\section*{Long-wavelength limits of the Jancovici dielectric functions}

\subsection*{1. Premises and conventions}

Units are $\hbar=c=1$, with Heaviside--Lorentz charge, $e^2=4\pi\alpha$. The metric is $\eta^{\kappa\nu}=\mathrm{diag}(1,-1,-1,-1)$, and $\hat P=\gamma^\nu P_\nu$ for any four-vector $P$. Fields vary as $e^{-iK\cdot X}$, with $X=(t,\mathbf r)$, $K=(\omega,\mathbf q)$ and $K^2=\omega^2-q^2$. The response is retarded: $\mathrm{Im}\,\omega>0$, and a real frequency means $\omega+i0$.

\begin{itemize}
\item[(P1)] Electrons are Dirac particles of mass $m$ and charge $-e$, at $T=0$, in a uniform, rigid, neutralising background. The positive-energy states with $p<p_F$ are filled, with two spin states each.
\item[(P2)] Random-phase approximation: the electrons move independently in the total field, external plus induced, and respond linearly to it. The coupling is weak, $\alpha/(\pi v)\ll1$, with $v$ the Fermi velocity.
\item[(P3)] The filled negative-energy states add a polarisation that does not depend on $p_F$. It is omitted, and $\alpha$ and $m$ take their renormalised values.
\end{itemize}

An electron has four-momentum $P=(E,\mathbf p)$, energy $E=\sqrt{p^2+m^2}$ and speed $u=p/E$. By (P1) the density, the chemical potential (rest mass included) and the Fermi velocity are
\begin{equation}
n=\frac{p_F^3}{3\pi^2},\qquad \mu=\sqrt{p_F^2+m^2},\qquad v=\frac{p_F}{\mu}.
\label{eq:gas}
\end{equation}

Define the polarisation tensor by the induced current, $J^\kappa=\Pi^{\kappa\nu}A_\nu$. Put $\mathbf q$ along axis 3. Rotational symmetry about this axis decouples longitudinal from transverse fields. Write $\Pi_T=\Pi^{11}=\Pi^{22}$; lowering a spatial index gives $\mathbf J_T=-\Pi_T\mathbf A_T$. In the Coulomb gauge, with $\phi=A^0$, Maxwell's equations read
\begin{equation}
q^2\phi=J^0_{\rm ext}+\Pi^{00}\phi,\qquad
(q^2-\omega^2)\mathbf A_T=\mathbf J_{T,\rm ext}-\Pi_T\mathbf A_T .
\end{equation}
Define the dielectric functions by
\begin{equation}
\varepsilon_L=1-\frac{\Pi^{00}}{q^2},\qquad
\varepsilon_T=1-\frac{\Pi_T}{\omega^2}.
\label{eq:def}
\end{equation}
Then $\phi=J^0_{\rm ext}/(q^2\varepsilon_L)$. Free modes are fields without external sources, so they obey
\begin{equation}
\varepsilon_L=0\quad\text{(longitudinal)},\qquad
\omega^2\varepsilon_T=q^2\quad\text{(transverse)}.
\label{eq:modecond}
\end{equation}

\subsection*{2. Polarisation tensor}

By (P2) all orbitals evolve under one Hamiltonian and stay orthonormal. The Pauli principle is therefore kept, and the current is the sum of the orbital currents $-e\bar\psi\gamma^\kappa\psi$.

Each orbital obeys $(i\gamma^\nu\partial_\nu-m)\psi=-e\hat A\psi$. Take $A_\nu=\mathcal A_\nu e^{-iK\cdot X}+\text{c.c.}$ with real $K$, and continue the result to $\mathrm{Im}\,\omega>0$. In unit volume the unperturbed orbital is $\psi_0=\chi e^{-iP\cdot X}/\sqrt{2E}$, with $\sum_{\rm spin}\chi\bar\chi=\hat P+m$. To first order in the field,
\begin{equation}
\psi_1=-e\left[S(P+K)\gamma^\nu\mathcal A_\nu e^{-iK\cdot X}
+S(P-K)\gamma^\nu\mathcal A_\nu^* e^{iK\cdot X}\right]\psi_0,
\end{equation}
where $S(Q)=(\hat Q+m)/(Q^2-m^2)$ is the inverse of $\hat Q-m$.

The induced current is $-e(\bar\psi_0\gamma^\kappa\psi_1+\bar\psi_1\gamma^\kappa\psi_0)$. Collect its $e^{-iK\cdot X}$ part and sum over spins and over the Fermi sphere:
\begin{equation}
\Pi^{\kappa\nu}=e^2\!\int_{p<p_F}\!\frac{d^3p}{(2\pi)^3\,2E}\,
\mathrm{tr}\left\{(\hat P+m)\left[\gamma^\kappa S(P+K)\gamma^\nu+\gamma^\nu S(P-K)\gamma^\kappa\right]\right\}.
\end{equation}
Since $P^2=m^2$, the denominators are $K^2\pm2P\cdot K$. The trace theorems for two and four $\gamma$ matrices give
\begin{equation}
\mathrm{tr}\left[(\hat P+m)\gamma^\kappa(\hat P\pm\hat K+m)\gamma^\nu\right]
=4\left[2P^\kappa P^\nu\pm\left(P^\kappa K^\nu+K^\kappa P^\nu-\eta^{\kappa\nu}P\cdot K\right)\right],
\end{equation}
which is symmetric in $\kappa,\nu$. Put the two terms over a common denominator:
\begin{equation}
\Pi^{\kappa\nu}=2e^2\!\int_{p<p_F}\!\frac{d^3p}{(2\pi)^3E}\,
\frac{(P\cdot K)(P^\kappa K^\nu+K^\kappa P^\nu)-K^2P^\kappa P^\nu-(P\cdot K)^2\eta^{\kappa\nu}}
{(P\cdot K)^2-(K^2)^2/4}.
\label{eq:tensor}
\end{equation}
The numerator vanishes on contraction with $K_\kappa$ or $K_\nu$. The induced current is thus conserved and gauge invariant.

Let $x$ be the cosine of the angle between $\mathbf p$ and $\mathbf q$, so that $P\cdot K=E(\omega-qux)$. The $00$ numerator is
\begin{equation}
E^2\left[2\omega(\omega-qux)-(\omega^2-q^2)-(\omega-qux)^2\right]=E^2q^2(1-u^2x^2).
\end{equation}
The $22$ numerator is $(P\cdot K)^2-K^2p_2^2$, and the azimuthal average of $p_2^2$ is $p^2(1-x^2)/2$. The measure $2e^2d^3p/(2\pi)^3$ becomes $(2\alpha/\pi)\,p^2dp\,dx$. With the recoil term $\delta=K^2/(2E)$, Eq.~\eqref{eq:tensor} gives
\begin{align}
\Pi^{00}&=\frac{2\alpha}{\pi}\int_0^{p_F}\frac{p^2dp}{E}\int_{-1}^{1}dx\,
\frac{q^2(1-u^2x^2)}{(\omega-qux)^2-\delta^2},
\label{eq:PL}\\
\Pi_T&=\frac{2\alpha}{\pi}\int_0^{p_F}\frac{p^2dp}{E}\int_{-1}^{1}dx\,
\frac{(\omega-qux)^2-\tfrac12K^2u^2(1-x^2)}{(\omega-qux)^2-\delta^2}.
\label{eq:PT}
\end{align}
Inserted in Eq.~\eqref{eq:def}, these are the Jancovici dielectric functions in integral form, without the vacuum term.

\subsection*{3. The long-wavelength limit}

Let $q\to0$ at fixed $z=\omega/q$, with $\mathrm{Im}\,z>0$. Since $E\ge m$ and $|\omega-qux|\ge q\,\mathrm{Im}\,z$,
\begin{equation}
\left|\frac{\delta}{\omega-qux}\right|\le\frac{q\,|z^2-1|}{2m\,\mathrm{Im}\,z}\to0
\label{eq:bound}
\end{equation}
uniformly over the Fermi sphere. The term $\delta^2$ therefore drops out of both denominators, and the angular integrals become functions of $z$ and $u$.

\paragraph{Angular integrals.} Put $w=z-ux$ and define, with the principal logarithm,
\begin{equation}
g(u)=\frac12\int_{-1}^{1}\frac{z\,dx}{w}=\frac{z}{2u}\ln\frac{z+u}{z-u}.
\label{eq:g}
\end{equation}
The other integral needed is $\int_{-1}^1dx/w^2=2/(z^2-u^2)$. Substituting $u^2x^2=z^2-2zw+w^2$ in the numerators gives
\begin{align}
I_L&=\int_{-1}^{1}dx\,\frac{1-u^2x^2}{w^2}
=2\left[2g-1-\frac{z^2-1}{z^2-u^2}\right],\\
I_T&=\int_{-1}^{1}dx\left[1-\frac{(z^2-1)\,u^2(1-x^2)}{2w^2}\right]
=2\left[z^2-(z^2-1)g\right].
\end{align}

\paragraph{Radial integrals.} From the definitions of $E$, $u$ and $g$,
\begin{equation}
\frac{d(pE)}{dp}=E(1+u^2),\qquad
\frac{du}{dp}=\frac{1-u^2}{E},\qquad
u\frac{dg}{du}=\frac{z^2}{z^2-u^2}-g .
\end{equation}
Abbreviate $B=z^2-(z^2-u^2)g$, for which $u\,dB/du=2u^2g-B$. The product rule, with $Eu^2=p^2/E$, shows that both radial integrands are total derivatives:
\begin{align}
\frac{d}{dp}\left[pE\,(g-1)\right]
&=E\left[(1+u^2)(g-1)+(1-u^2)\left(\frac{z^2}{z^2-u^2}-g\right)\right]
=\frac{p^2}{2E}\,I_L,\\
\frac{d}{dp}\left[pE\,B\right]
&=E\left[(1+u^2)B+(1-u^2)(2u^2g-B)\right]
=\frac{p^2}{E}\,I_T .
\end{align}
Both primitives vanish at $p=0$. At the upper limit $pE=p_F\mu$ and $u=v$. Define the Thomas--Fermi wave number by
\begin{equation}
\boxed{k_{TF}^2=\frac{4\alpha}{\pi}\,p_F\mu}
\label{eq:kTF}
\end{equation}
Then $\Pi^{00}=k_{TF}^2[g(v)-1]$ and $\Pi_T=\tfrac12k_{TF}^2B(v)$, so that
\begin{align}
\varepsilon_L&=1+\frac{k_{TF}^2}{q^2}\left[1-\frac{\omega}{2qv}\ln\frac{\omega+qv}{\omega-qv}\right],
\label{eq:eL}\\
\varepsilon_T&=1-\frac{k_{TF}^2}{2q^2}\left[1-\left(1-\frac{q^2v^2}{\omega^2}\right)\frac{\omega}{2qv}\ln\frac{\omega+qv}{\omega-qv}\right].
\label{eq:eT}
\end{align}
In this limit the gas enters through two Fermi-surface quantities, $k_{TF}$ and $v$.

For real $z>v$ the logarithm is real. For real $0<z<v$ it has imaginary part $-\pi$, and $\mathrm{Im}\,\varepsilon_L=\pi k_{TF}^2z/(2vq^2)>0$. This absorption is Landau damping by the electrons with $ux=z$.

\subsection*{4. Static screening}

For $z\to0$, Eq.~\eqref{eq:g} gives $g(v)\simeq-i\pi z/(2v)\to0$. Hence
\begin{equation}
\varepsilon_L(q,0)=1+\frac{k_{TF}^2}{q^2},\qquad
\Pi_T\simeq-\frac{i\pi}{4}k_{TF}^2\,v\,\frac{\omega}{q}\to0 .
\label{eq:static}
\end{equation}
A static electric field is screened; a static magnetic field acquires no screening length.

Equation~\eqref{eq:gas} gives $dp_F/d\mu=\mu/p_F$, so $dn/d\mu=p_F\mu/\pi^2$ and
\begin{equation}
k_{TF}^2=4\pi\alpha\,\frac{dn}{d\mu}.
\end{equation}
The induced charge $-k_{TF}^2\phi$ is thus that of a gas whose local Fermi energy is shifted by $e\phi$.

Using Eq.~\eqref{eq:static} at all $q$ defines the Thomas--Fermi interaction of two point charges $Ze$:
\begin{equation}
V(r)=\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi Z^2\alpha\,e^{i\mathbf q\cdot\mathbf r}}{q^2+k_{TF}^2}
=\frac{Z^2\alpha}{r}\,e^{-k_{TF}r}.
\label{eq:yukawa}
\end{equation}
Each charge carries a cloud of charge density $-Ze\,k_{TF}^2e^{-k_{TF}r}/(4\pi r)$, with total $-Ze$. Integration over a sphere of radius $r$ gives the enclosed fraction
\begin{equation}
f(r)=1-(1+k_{TF}r)\,e^{-k_{TF}r}.
\label{eq:fraction}
\end{equation}

\paragraph{Frequency set to zero first.} The bound \eqref{eq:bound} does not cover $z=0$, so the static limit needs a derivation that keeps the recoil term. Set $\omega=i0$ in Eq.~\eqref{eq:PL} and write $b=q/2$. The angular integrand becomes
\begin{equation}
\frac{E^2-p^2x^2}{p^2x^2-b^2}=-1+\frac{E^2-b^2}{p^2x^2-b^2}.
\end{equation}
The imaginary parts from the poles $x=\pm b/p$ cancel, which leaves a principal value. With $L=\ln|(p+b)/(p-b)|$, the principal value of $\int_{-1}^1dx/(p^2x^2-b^2)$ is $-L/(pb)$. Therefore
\begin{equation}
\varepsilon_L(q,0)=1+\frac{4\alpha}{\pi q^2}F,\qquad
F=\int_0^{p_F}\frac{p^2dp}{E}\left[1+\frac{E^2-b^2}{2pb}\,L\right].
\label{eq:Fdef}
\end{equation}
Integrate the logarithm by parts. Use $G=E^3/3-b^2E$, for which $dG/dp=p(E^2-b^2)/E$, and $dL/dp=-2b/(p^2-b^2)$. The boundary term is $GL/(2b)$ at $p_F$. With $W=\sqrt{m^2+b^2}$, the remaining integrand is
\begin{equation}
\frac{p^2}{E}+\frac{G}{p^2-b^2}
=\frac23\,\frac{2p^2+m^2}{E}-\frac{2b^2}{3E}+\frac{W^2(m^2-2b^2)}{3E\,(p^2-b^2)}.
\end{equation}
The primitives of $(2p^2+m^2)/E$, $1/E$ and $1/[E(p^2-b^2)]$ are, in order,
\begin{equation}
pE,\qquad \mathrm{artanh}\,u,\qquad -\frac{1}{2bW}\ln\left|\frac{uW+b}{uW-b}\right| .
\end{equation}
All three vanish at $p=0$. The static Jancovici function follows from
\begin{align}
F={}&\frac23p_F\mu-\frac23b^2\,\mathrm{artanh}\,v
+\frac{\mu(\mu^2-3b^2)}{6b}\ln\left|\frac{p_F+b}{p_F-b}\right|\nonumber\\
&-\frac{W(m^2-2b^2)}{6b}\ln\left|\frac{vW+b}{vW-b}\right| .
\label{eq:F}
\end{align}
For $b\ll\min(m,p_F)$ use $\ln[(1+y)/(1-y)]=2y+2y^3/3+\dots$. Through order $b^2$ the two logarithmic terms, signs included, are
\begin{equation}
\frac{\mu^2}{3v}+b^2\left(\frac{1}{9v^3}-\frac1v\right)
\qquad\text{and}\qquad
-\frac{m^2}{3v}+b^2\left(\frac{2}{3v}-\frac{1}{9v^3}\right).
\end{equation}
Their sum is $p_F\mu/3-b^2/(3v)$, so
\begin{equation}
\varepsilon_L(q,0)=1+\frac{k_{TF}^2}{q^2}-\Delta_s+O(q^2),\qquad
\Delta_s=\frac{\alpha}{3\pi}\left(\frac1v+2\,\mathrm{artanh}\,v\right).
\label{eq:Ds}
\end{equation}
The $1/q^2$ term agrees with Eq.~\eqref{eq:static}. The first recoil correction is the constant $-\Delta_s$.

\subsection*{5. Plasma frequency and collective modes}

For real $\omega>qv$ the ratio in Eq.~\eqref{eq:bound} is at most $|K^2|/[2m(\omega-qv)]$, which tends to $\omega/(2m)$ as $q\to0$. Take $qv\ll\omega\ll2m$ and $q\lesssim\omega$; Eqs.~\eqref{eq:eL} and \eqref{eq:eT} then apply.

Expand $z/w$ in Eq.~\eqref{eq:g} as a geometric series. Odd powers of $x$ integrate to zero, leaving
\begin{equation}
g(v)=\sum_{j=0}^\infty\frac{(v/z)^{2j}}{2j+1},\qquad
B(v)=2v^2\sum_{j=1}^\infty\frac{(v/z)^{2j-2}}{4j^2-1}.
\end{equation}
The second series follows from the first through $1/(2j-1)-1/(2j+1)=2/(4j^2-1)$. The leading terms of $\varepsilon_L-1$ and $\varepsilon_T-1$ are both $-k_{TF}^2v^2/(3\omega^2)$. This defines the plasma frequency, and Eqs.~\eqref{eq:gas} and \eqref{eq:kTF} give its three forms:
\begin{equation}
\boxed{\omega_p^2=\frac{k_{TF}^2v^2}{3}=\frac{4\alpha p_F^3}{3\pi\mu}=\frac{4\pi\alpha n}{\mu}}
\label{eq:wp}
\end{equation}
The inertia per electron in a uniform oscillation is therefore $\mu$. With the next terms kept,
\begin{align}
\varepsilon_L&=1-\frac{\omega_p^2}{\omega^2}\left[1+\frac35\frac{v^2q^2}{\omega^2}+\frac37\frac{v^4q^4}{\omega^4}+\dots\right],\\
\varepsilon_T&=1-\frac{\omega_p^2}{\omega^2}\left[1+\frac15\frac{v^2q^2}{\omega^2}+\frac3{35}\frac{v^4q^4}{\omega^4}+\dots\right].
\end{align}
The mode conditions \eqref{eq:modecond} become
\begin{align}
\omega_L^2&=\omega_p^2+\frac35v^2q^2\frac{\omega_p^2}{\omega_L^2}+\frac37v^4q^4\frac{\omega_p^2}{\omega_L^4}+\dots,\\
\omega_T^2&=\omega_p^2+q^2+\frac15v^2q^2\frac{\omega_p^2}{\omega_T^2}+\frac3{35}v^4q^4\frac{\omega_p^2}{\omega_T^4}+\dots
\end{align}
Solve by iteration in $q^2/\omega_p^2$. At $q=0$ both modes have $\omega=\omega_p$. Inserting this on the right gives
\begin{equation}
\boxed{\omega_L^2=\omega_p^2+\frac35v^2q^2,\qquad
\omega_T^2=\omega_p^2+\left(1+\frac{v^2}{5}\right)q^2}
\label{eq:modes}
\end{equation}
A second iteration adds $\tfrac{12}{175}v^4q^4/\omega_p^2$ to $\omega_L^2$ and $\left(\tfrac{8}{175}v^4-\tfrac15v^2\right)q^4/\omega_p^2$ to $\omega_T^2$. Equation~\eqref{eq:modes} thus holds under (P1)--(P3) for $q\ll\omega_p\ll2m$, with the recoil term dropped. In this range $\omega/q>v$, so neither mode is Landau damped.

For $p_F\ll m$, $\mu\to m$ and $\omega_p^2\to4\pi\alpha n/m$. For $p_F\gg m$, $v\to1$ and $\omega_p^2\to k_{TF}^2/3\to4\alpha\mu^2/(3\pi)$, while the coefficients of $q^2$ tend to $3/5$ and $6/5$.

\paragraph{Recoil shift of the mode frequency.} At $q=0$, $\delta=\omega^2/(2E)$. With this term kept in Eq.~\eqref{eq:PL}, the condition $\varepsilon_L=0$ reads
\begin{equation}
\omega^2=\frac{4\alpha}{\pi}\int_0^{p_F}\frac{p^2dp}{E}\,\frac{1-u^2/3}{1-\omega^2/(4E^2)}.
\end{equation}
Expand in $\omega^2/(4E^2)$. The zeroth-order integrand is the derivative of $p^3/(3E)$ and returns $\omega_p^2$. In the first-order term use $p^2dp/E^3=u^2du/(1-u^2)$. To this order $\omega^2=\omega_p^2(1+\Delta_p)$, with
\begin{equation}
\Delta_p=\frac{\alpha}{\pi}\int_0^v\frac{u^2(1-u^2/3)}{1-u^2}\,du
=\frac{\alpha}{3\pi}\left(2\,\mathrm{artanh}\,v-2v+\frac{v^3}{3}\right).
\label{eq:Dp}
\end{equation}

\subsection*{6. Illustration: ion screening in dense iron}

Take iron with $Z=26$ and mass $M=55.935$ amu per atom, at mass density $\rho=10^{8}\ \mathrm{g\,cm^{-3}}$. The model assumes full ionisation, electrons that obey (P1)--(P3), and nuclei that act as point charges screened in linear response. The electron density is $n=Z\rho/M$. The ion-sphere radius $a$ is defined by $4\pi a^3/3=M/\rho$. Equations~\eqref{eq:gas}, \eqref{eq:kTF} and \eqref{eq:wp}, with $\hbar$ and $c$ restored, give the model's values:

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Symbol & Value\\
\hline
Electron density & $n$ & $2.80 \times 10^{31}\ \mathrm{cm^{-3}}$\\
Fermi momentum & $p_Fc$ & $1.85$ MeV\\
Chemical potential & $\mu$ & $1.92$ MeV\\
Fermi velocity & $v/c$ & $0.964$\\
Screening wave number & $\hbar c\,k_{TF}$ & $182$ keV\\
Screening length & $1/k_{TF}$ & $1.08$ pm\\
Ion-sphere radius & $a$ & $0.605$ pm\\
Plasmon energy & $\hbar\omega_p$ & $101$ keV\\
\hline
\end{tabular}
\end{center}

The expansion parameters are $\alpha/(\pi v)=0.0024$ and $\omega_p/(2m)=0.099$. The modes \eqref{eq:modes} are
\begin{equation}
\omega_L^2=\omega_p^2+0.558\,q^2,\qquad
\omega_T^2=\omega_p^2+1.186\,q^2 .
\end{equation}
By Eq.~\eqref{eq:Dp}, recoil raises the squared frequency at $q=0$ by $0.18$ per cent.

At $q=k_{TF}$ the long-wavelength form \eqref{eq:static} gives $\varepsilon_L=2$. The static Jancovici function, Eqs.~\eqref{eq:Fdef} and \eqref{eq:F}, gives $1.9961$. The difference is accounted for by $\Delta_s=0.0039$ of Eq.~\eqref{eq:Ds}.

The ratio $q^2[\varepsilon_L(q,0)-1]/k_{TF}^2$, which is 1 in the Thomas--Fermi limit, is plotted against $q/p_F$ for this iron, with $v=0.964$, from the static Jancovici function and from its expansion $1-\Delta_sq^2/k_{TF}^2$. Screening sets in at $q=k_{TF}=0.098\,p_F$, where both curves are still close to 1. The full ratio falls to $0.70$ at $q=p_F$ and is still positive at $2p_F$, whereas the expansion falls too fast and changes sign between these two points.

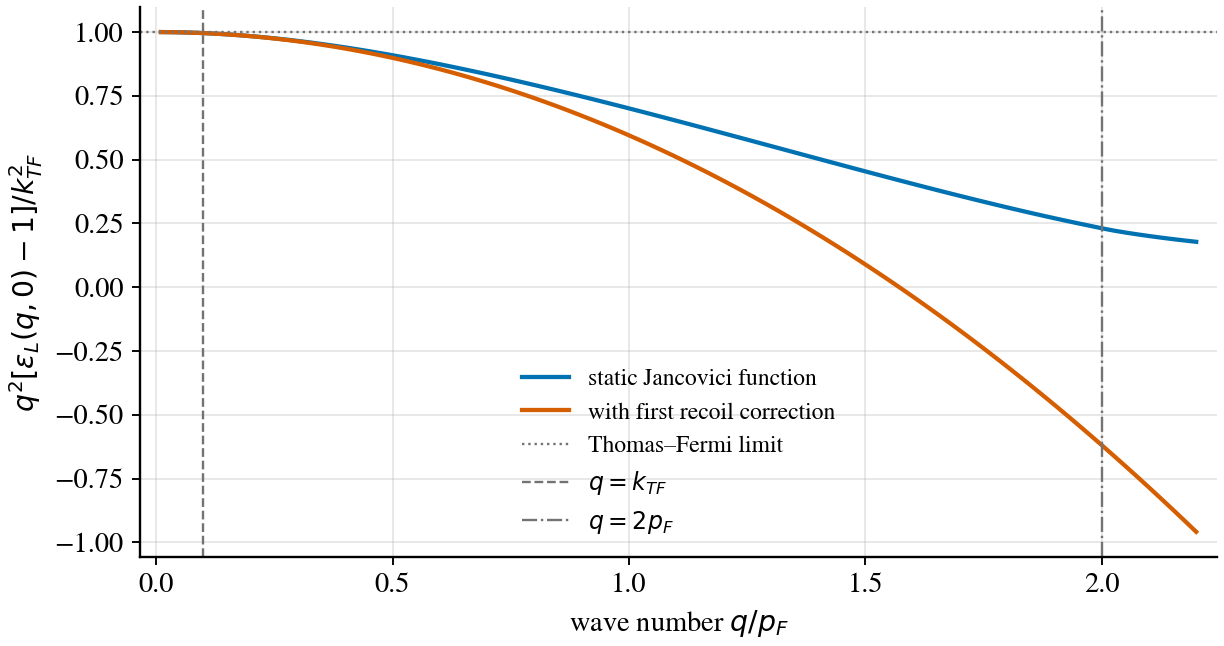

The definitions of $n$ and $a$ give $p_Fa=(9\pi Z/4)^{1/3}$, and Eq.~\eqref{eq:kTF} gives $k_{TF}/p_F=2\sqrt{\alpha/(\pi v)}$. Hence
\begin{equation}
k_{TF}a=2\sqrt{\frac{\alpha}{\pi v}}\left(\frac{9\pi Z}{4}\right)^{1/3}=0.558.
\end{equation}
The density enters through $v$, so further compression lowers $k_{TF}a$ towards the limit $0.548$, reached as $v\to1$. The screening length exceeds the ion-sphere radius. By Eq.~\eqref{eq:fraction}, $10.8$ per cent of an ion's screening cloud lies inside its own sphere. By Eq.~\eqref{eq:yukawa}, two iron nuclei at separation $2a$ repel with an energy of $263$ keV, a fraction $e^{-2k_{TF}a}=0.327$ of the bare Coulomb energy of $804$ keV.